# Critical thickness for channel cracking: comments on the constant and on its premises

**The statement.** A film of thickness $h$ lies on a thick substrate with the same Young's modulus $E$ and Poisson ratio $\nu$. Its elastic in-plane strain is equibiaxial and tensile, $e>0$. A long channel crack cuts the film down to the interface and advances sideways at fixed depth $h$. With $\bar E=E/(1-\nu^2)$ and film toughness $\Gamma$ (energy per unit crack area),

$$G_{ss}=Z\,\frac{\sigma^2h}{\bar E},\qquad h_c=\frac{\Gamma(1-\nu)}{Z\,E(1+\nu)\,e^2},$$

where $Z$ = 1.976. Below $h_c$ such a channel cannot advance.

**“The elastic strain fixes the stress.”** Equibiaxial plane stress gives $\sigma=Ee/(1-\nu)$. Hence
$$\frac{\sigma^2}{\bar E}=\frac{E(1+\nu)}{1-\nu}\,e^2,$$
and $G_{ss}=\Gamma$ gives $h_c$. What remains is $Z$.

**“Far behind the front the problem is plane.”** There the relaxation is in plane strain. Let $x$ be depth below the free surface and $y$ the normal to the crack. By superposition, the relaxation field is that of an edge crack whose faces carry pressure $\sigma$. The stress parallel to the channel does no work, as the strain in that direction does not change. Let $\delta(x)$ be the crack opening and $B=-\delta'(x)$.

## Route 1: tip field and average over depth

**“Average the edge-crack value.”** Advance by unit length turns uncracked film into film cut to depth $h$. If the cut is deepened from $0$ to $h$ in plane strain, it releases $\int_0^hG(a)\,da$, with $G(a)=K^2/\bar E$. By scaling, $K=f\sigma\sqrt{\pi a}$, so

$$G_{ss}=\frac1h\int_0^h\frac{\pi f^2\sigma^2a}{\bar E}\,da=\frac{\pi f^2}{2}\,\frac{\sigma^2h}{\bar E}.$$

**“The factor $f$ is tabulated.”** It follows from one quarter-plane, $0<\theta<\pi/2$, with the crack line at $\theta=0$ and the free surface at $\theta=\pi/2$. Take the Airy function $r^{\lambda+1}F(\theta)$ with

$$F=A_1\cos(\lambda+1)\theta+A_2\sin(\lambda+1)\theta+A_3\cos(\lambda-1)\theta+A_4\sin(\lambda-1)\theta .$$

Zero shear on the crack line requires $F'(0)=0$; a free surface requires $F=F'=0$ at $\pi/2$. With $A_4=1$ and $q=\cot(\pi\lambda/2)$,

$$A_2=-\frac{\lambda-1}{\lambda+1},\quad A_1=(\lambda-1)\left[\frac{\lambda q}{\lambda+1}+\frac1q\right],\quad A_3=A_1+\frac{2\lambda q}{\lambda+1}.$$

The normal stress on the crack line is $\lambda(\lambda+1)F(0)r^{\lambda-1}$. The displacement there is $u_\theta=-4r^\lambda/\bar E$, and $B=-2u_\theta'$. Therefore

$$\frac{\sigma_{yy}}{B}=\frac{\bar E}{2}\,\frac{\lambda^2-\sin^2(\pi\lambda/2)}{\sin\pi\lambda}=-\frac{\bar E}{4}\tan\frac{\pi\lambda}{2}\,N(\lambda),\qquad N=1-\frac{\lambda^2}{\sin^2(\pi\lambda/2)} .$$

**“Superpose the powers.”** Put $\xi=x/a$, $B=(\sigma/\bar E)\,b(\xi)$, and $\hat b(\lambda)=\int_0^1b\,\xi^{-\lambda}d\xi$. Let $\hat p(\lambda)=\int_1^\infty(\sigma_{yy}/\sigma)\,\xi^{-\lambda}d\xi$ describe the unknown stress ahead of the crack. On the line $\mathrm{Re}\,\lambda=0$,

$$\tfrac14\tan\frac{\pi\lambda}{2}\,N\,\hat b=\frac1{1-\lambda}-\hat p .$$

The function $\hat b$ is analytic to the left of this line. The function $\hat p$ is analytic to the right, since the face loads have no resultant and their far stress falls faster than $1/\xi$.

**“Factorise.”** Use

$$\tan\frac{\pi\lambda}{2}=\frac{\lambda}{2}\,g(\lambda)g(-\lambda),\qquad g(\lambda)=\frac{\Gamma_{\!E}\!\left(\frac{1+\lambda}{2}\right)}{\Gamma_{\!E}\!\left(1+\frac{\lambda}{2}\right)},$$

with $\Gamma_{\!E}$ Euler's gamma function, and $N=N_+(\lambda)N_+(-\lambda)$ with

$$\ln N_+(\lambda)=\frac{\lambda}{\pi}\int_0^\infty\frac{\ln N(i\tau)}{\lambda^2+\tau^2}\,d\tau\qquad(\mathrm{Re}\,\lambda>0),$$

taken to the axis as a limit. Divide by $g(\lambda)N_+(\lambda)$ and move the pole at $\lambda=1$, with $M=1/[g(1)N_+(1)]$:

$$\frac{\lambda}{8}\,g(-\lambda)N_+(-\lambda)\,\hat b-\frac{M}{1-\lambda}=\frac{1}{1-\lambda}\left[\frac1{gN_+}-M\right]-\frac{\hat p}{gN_+}.$$

The left side is analytic on the left, the right side on the right, and they agree on the axis. Together they form an entire function. Inverse-square-root behaviour of $b$ and of the stress at the tip keeps it bounded, so by Liouville's theorem it is constant. At $\lambda=0$ the finite mouth opening makes it $-M$.

**“Read off $K$.”** Let $b\to c/\sqrt{1-\xi}$ at the tip. For $\lambda\to-\infty$ the left side tends to $-\tfrac14c\sqrt{\pi/2}$, so $c=4\sqrt{2/\pi}\,M$. The opening near the tip is $\delta=(2c\sigma/\bar E)\sqrt{a(a-x)}$. Comparison with $\delta=4\sqrt{2(a-x)/\pi}\,K/\bar E$ gives $K=2M\sigma\sqrt a$. As $g(1)=2/\sqrt\pi$,

$$f=\frac1{N_+(1)}=\exp\left[-\frac1\pi\int_0^\infty\frac{\ln\left(1-\tau^2/\sinh^2(\pi\tau/2)\right)}{1+\tau^2}\,d\tau\right].$$

The integral gives $f$ = 1.1215 and $Z=\pi f^2/2$ = 1.97577.

## Route 2: work of opening and a variational bound

**“Compare the energies ahead and behind.”** Releasing the face tractions yields $G_{ss}h=\tfrac12\int_0^h\sigma\delta\,dx$. No tip field is needed. If $U[\delta]$ is the elastic energy of an imposed opening, the true opening maximises $\int\sigma\delta\,dx-U[\delta]$, and the maximum equals $\tfrac12\int\sigma\delta\,dx$. Every trial opening therefore gives a lower bound on $G_{ss}h$.

**“Treat the opening as dislocations.”** An opening step of unit height ending at depth $t$ has the Airy function $(\bar E/4\pi)\chi$, with

$$\chi=(x-t)\ln\frac{r_1}{r_2}-\frac{2tx(x+t)}{r_2^2},\qquad r_{1,2}^2=(x\mp t)^2+y^2 .$$

It is biharmonic away from the step's end, and $\chi=\partial_x\chi=0$ at $x=0$, so the surface is free. On $y=0$, $\sigma_{yy}=(\bar E/4\pi)\,\partial_x^2\chi$. Integration by parts in $U=-\tfrac12\int\delta\,\sigma_{yy}\,dx$ leaves no boundary term and gives

$$U=\frac{\bar E}{8\pi}\int_0^h\!\!\int_0^hB(x)B(t)\left[\ln\frac{x+t}{|x-t|}-\frac{2xt}{(x+t)^2}\right]dx\,dt .$$

**“Choose trial functions.”** With $\xi=x/h$, take
$$B=\frac{\sigma}{\bar E}\sum_{n=0}^{2}c_n\frac{\xi^n}{\sqrt{1-\xi^2}} .$$
The work is $\int\sigma\delta\,dx=\int\sigma xB\,dx=(\sigma^2h^2/\bar E)\,v^Tc$, with $v=(1,\pi/4,2/3)$. The energy is $(\sigma^2h^2/\bar E)\,c^TWc/8\pi$. The maximum lies at $c=4\pi W^{-1}v$, hence

$$Z\ge2\pi\,v^TW^{-1}v .$$

**“Evaluate the matrix.”** Split $W=L-J$ into the logarithmic and the rational part. For $L$, use
$$\ln\frac{\xi+\eta}{|\xi-\eta|}=\sum_{k\ \mathrm{odd}}\frac4k\,T_k(\xi)T_k(\eta),\qquad L_{mn}=\sum_{k\ \mathrm{odd}}\frac4k\,p_mp_n,$$
where $p_n=\int_0^{\pi/2}\cos^n\theta\cos k\theta\,d\theta$. With $\epsilon=(-1)^{(k-1)/2}$, these are $p_0=\epsilon/k$, $p_2=-2\epsilon/[k(k^2-4)]$, and $p_1=\pi/4$ for $k=1$, zero for other odd $k$. Partial fractions and $\sum_{k\ \mathrm{odd}}k^{-3}=7\zeta(3)/8$ finish the sums.

For $J$, put $s=\sin\alpha$, $s'=\sin\beta$:
$$J_{mn}=\int_0^{\pi/2}\!\!\int_0^{\pi/2}\frac{2s^{m+1}s'^{\,n+1}}{(s+s')^2}\,d\alpha\,d\beta .$$
Writing $s'=(s+s')-s$ reduces the inner integrals to $\int_0^{\pi/2}d\beta/(s+s')=y\coth y$, where $s=1/\cosh y$, and to its derivative in $s$. Define

$$C_n=\int_0^\infty\frac{y\,dy}{\sinh y\cosh^ny},\qquad D_n=\int_0^\infty\frac{y\coth y-1}{\sinh^2y\cosh^ny}\,dy,\qquad S_n=\int_0^\infty\frac{dy}{\cosh^ny}.$$

Then $C_{n+2}=C_n-S_{n+1}/(n+1)$ and $D_{n+2}=D_n-C_{n+1}+S_{n+2}$, with $C_0=\pi^2/4$, $C_1=\pi^2/8$, $D_0=1/2$. Symmetrising in $s$ and $s'$ where $m\ne n$,

- $J_{00}=2D_0$ and $J_{01}=\pi/2-C_2$
- $J_{11}=2(\pi^2/8-C_3-D_2)$ and $J_{02}=1-J_{11}$
- $J_{12}=\pi/4-\pi/3+C_4$
- $J_{22}=2(2/3-3\pi^2/16+2C_5+D_4)$

| Entry | $L$ | $J$ |
|---|---|---|
| 00 | $7\zeta(3)/2$ | $1$ |
| 01 | $\pi$ | $\pi-\pi^2/4$ |
| 02 | $7\zeta(3)/4+1/2$ | $3-\pi^2/4$ |
| 11 | $\pi^2/4$ | $\pi^2/4-2$ |
| 12 | $2\pi/3$ | $\pi^2/4-2\pi/3$ |
| 22 | $7\zeta(3)/8+3/4$ | $4-3\pi^2/8$ |

**“Watch the bound rise.”** The leading blocks of $W$ give:

| Trial functions | Lower bound on $Z$ |
|---|---|
| 1 | 1.95909 |
| 2 | 1.97503 |
| 3 | 1.97575 |

The third bound lies below the value of Route 1 by a relative 7.5 × 10⁻⁶. To three figures both routes give $Z$ = 1.98.

Compared with the opening from three trial functions, that from one is too wide at the surface and too narrow towards the tip, while that from two is already close. The plot shows these maximising openings $\delta(x)$ over the film depth, in units of $\sigma h/\bar E$, so that no value of stress, stiffness or thickness has to be chosen.

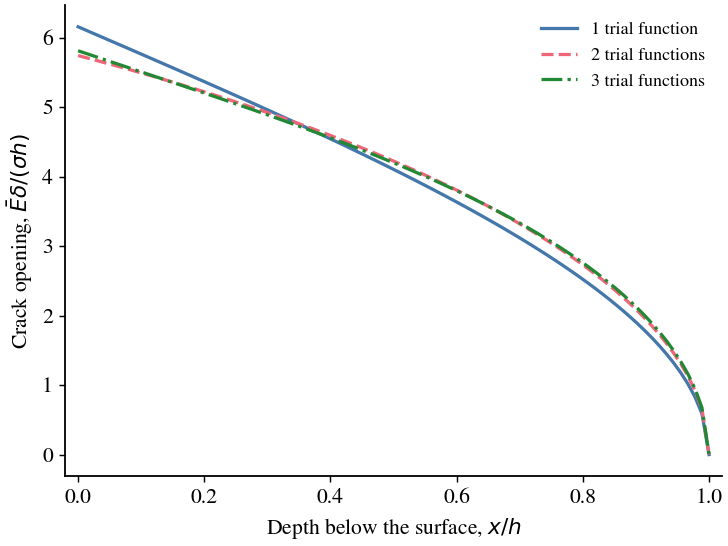

## The number and its condition

**“Insert values.”** Model a tensile GaAsP film on GaAs as one isotropic elastic medium, with assumed $E$ = 90 GPa, $\nu$ = 0.3, $\Gamma$ = 1.5 J/m² and $e$ = 0.5 %. The film stress is 0.643 GPa and $h_c$ = 182 nm. These results belong to the model. Doubling $e$ divides $h_c$ by four.

**“The crack stops at the interface.”** This is a premise about toughness. At depth $h$ the plane-strain release rate is $G(h)=2G_{ss}$, which is $2\Gamma$ at $h=h_c$. A substrate toughness above $2\Gamma$ keeps the bottom of the channel from growing down at this threshold.

If the substrate has the film's toughness $\Gamma$, the premise fails. A channel of depth $a$ releases $\int_0^aG\,da'$ and costs $\Gamma a$. At $h=h_c$ and $a=h$ the two are equal, while their difference grows at the rate $G(h)-\Gamma=\Gamma>0$. The rate is continuous there, because the effect of face pressure on $K$ has an integrable singularity at the tip. A slightly deeper channel then has energy to spare, so channels that enter the substrate can run in films thinner than $h_c$.

**“Shallower channels do not help.”** A channel of depth $d<h$ has $G_{ss}$ proportional to $d$. If $h<h_c$, it too stays below $\Gamma$.

## What each route assumes

**Both routes** assume isotropic linear elasticity, equal $E$ and $\nu$, a substrate of unlimited thickness, uniform film strain $e$, and traction-free crack faces. The channel is straight, isolated and steady, and its depth stays at $h$.

**Route 1** also assumes a square-root tip field, the relation $G=K^2/\bar E$ at every intermediate depth, and a finite opening at the mouth. It yields $Z$ as a single integral.

**Route 2** uses neither $K$ nor intermediate depths. It assumes a positive elastic energy and trial openings of finite energy. It yields lower bounds on $Z$, and thus upper bounds on $h_c$.